Sn-Bi plating: how do composition and growth rate respond when I change one thing?

QUESTION

I plate Sn-Bi solder from a bath with Sn(II) and Bi(III). My power supply holds the total cathodic current density at 20 mA/cm². Of this, 6 mA/cm² deposits bismuth, 2 mA/cm² makes hydrogen, and the rest deposits tin. The bismuth current is limited by transport, so it is proportional to the Bi(III) concentration and does not depend on potential.

For the film volume I use assumed, constant partial molar volumes: 16 cm³/mol for Sn and 21 cm³/mol for Bi.

What happens to the bismuth fraction and the growth rate if I

1. raise the total current density to 25 mA/cm²,
2. double the Bi(III) concentration,
3. get more hydrogen, 5 mA/cm² instead of 2,
4. supply the tin as Sn(IV) instead of Sn(II)?

Number 2 puzzles me most. A mole of bismuth takes up more room than a mole of tin, so shouldn't more bismuth give a thicker film?

ANSWER

In your model, doubling Bi(III) makes the film grow more slowly. The larger volume of bismuth is outweighed by its price of three electrons per atom, against two for tin.

The rule behind all four answers

Count cathodic current densities as positive, and let i_k be the net partial current density of metal k. Assume that every reduced metal atom stays in the film, that the film has no pores, and that hydrogen leaves without being incorporated. By Faraday's law, metal k then arrives at the rate i_k/(n_k F), in moles per area and time. Here n_k is the number of electrons per atom and F is the Faraday constant. Hence

x_k = (i_k/n_k) / Σ_j (i_j/n_j)

v = Σ_k i_k V_k/(n_k F)

where x_k is the atomic fraction, v the growth rate and V_k the partial molar volume. Hydrogen appears in neither sum. It enters through the current balance

i = i_Sn + i_Bi + i_H.

In changes 1 to 3, I hold every current you don't mention at its old value, except that tin takes up whatever the balance requires. With n_Sn = 2 and n_Bi = 3, and with r = i_Bi/(i − i_H) for bismuth's share of the metal current, the composition becomes

x_Bi = (i_Bi/3) / [i_Bi/3 + (i − i_H − i_Bi)/2] = 2r/(3 − r).

Its slope, 6/(3 − r)², is positive. So x_Bi rises whenever r rises, and in changes 1 to 3 you can read the sign of the composition change from r.

Starting point: i_Sn = 12 mA/cm², x_Bi = 0.250, v = 14.3 nm/s.

1. More total current

Reasoning: Bismuth is already arriving as fast as transport allows, so the extra current deposits tin. The film grows faster and its bismuth is diluted.

Calculation: The growth rate changes by Δv = V_Sn Δi/(2F), which is +4.15 nm/s. The new values are x_Bi = 0.190 and v = 18.4 nm/s, a growth rate 29.0 % higher.

2. Twice the Bi(III) concentration

Reasoning: The bismuth current doubles. Since the total is fixed, tin loses exactly the current that bismuth gains, and the bismuth fraction rises. For the thickness, compare the volume bought by one unit of charge: V_Sn/(2F) for tin and V_Bi/(3F) for bismuth. Moving charge from tin to bismuth thickens the film if V_Bi/V_Sn is above 3/2 and thins it if the ratio is below 3/2. Your ratio is 1.31, so growth slows.

Calculation: A current density Δi_Bi moved from tin to bismuth gives

Δv = (V_Bi/3 − V_Sn/2) Δi_Bi/F.

With Δi_Bi = 6 mA/cm², the growth rate drops by 0.622 nm/s to 13.7 nm/s, or by 4.35 %. Meanwhile x_Bi climbs to 0.571.

The number of atoms deposited falls more steeply, by 12.5 %, because each mole of electrons moved removes 1/2 mol of tin and adds 1/3 mol of bismuth. The larger bismuth volume makes up part of that loss, but not all of it.

Moving charge from tin to bismuth, as in change 2, is plotted here as growth rate against bismuth current density for three values of V_Bi, with i = 20 mA/cm², i_H = 2 mA/cm² and V_Sn = 16 cm³/mol held fixed. The growth rate falls for your V_Bi, stays constant when V_Bi/V_Sn is exactly 3/2, and rises for the largest V_Bi.

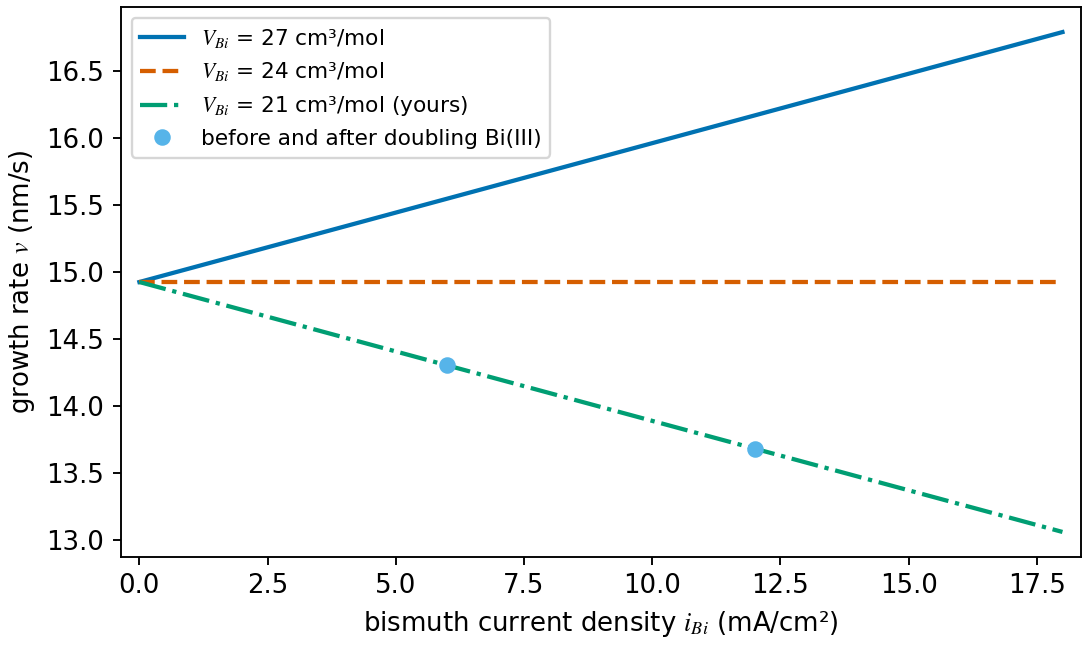

3. More hydrogen

Reasoning: At fixed total current, the additional hydrogen current is taken from tin. Bismuth keeps its current and so becomes a larger share of a thinner film. This moves the composition the same way as change 2, but here no metal replaces the lost tin.

Calculation: Δv = −V_Sn Δi_H/(2F). The growth rate falls by 17.4 % to 11.8 nm/s, and x_Bi rises to 0.308.

The result depends on what is held fixed. Suppose the metal partial currents stay put and the supply delivers the extra hydrogen current, so that the total rises to 23 mA/cm². Then both sums are unchanged: x_Bi stays at 0.250 and v at 14.3 nm/s.

4. Sn(IV) instead of Sn(II)

Reasoning: Take all partial currents as unchanged, with each tin atom now needing four electrons. The same tin current delivers half as many tin atoms. Bismuth deposition is unaffected, so its fraction rises and the film grows more slowly.

Calculation: Replace n_Sn = 2 by n_Sn = 4 in both sums. This gives x_Bi = 0.400 and v = 9.33 nm/s. The loss in growth rate is half of tin's original contribution, V_Sn i_Sn/(4F), or 34.8 % of the original rate.

Can you double Bi(III) and keep the alloy?

Yes, by keeping r fixed. If i_Bi doubles, the metal current i − i_H must double too. With hydrogen still at 2 mA/cm², set the total to

i = 2(i_old − i_H) + i_H = 38 mA/cm².

Both metal currents are then twice their old values, so x_Bi returns to 0.250 and the growth rate doubles to 28.6 nm/s.

What if the partial molar volumes depend on composition?

The formula for v still holds if you use V_Sn and V_Bi at the composition being deposited. At fixed temperature and pressure, the volume of a homogeneous alloy is proportional to its amount, so Euler's theorem gives the volume as Σ_k N_k V_k, with N_k the moles of metal k. The Gibbs-Duhem relation for volume, Σ_k N_k dV_k = 0, then removes the terms with dV_k from a small change. The 3/2 criterion of change 2 therefore survives for small shifts of current, with the local ratio V_Bi/V_Sn. For a large shift, evaluate v at both compositions and subtract.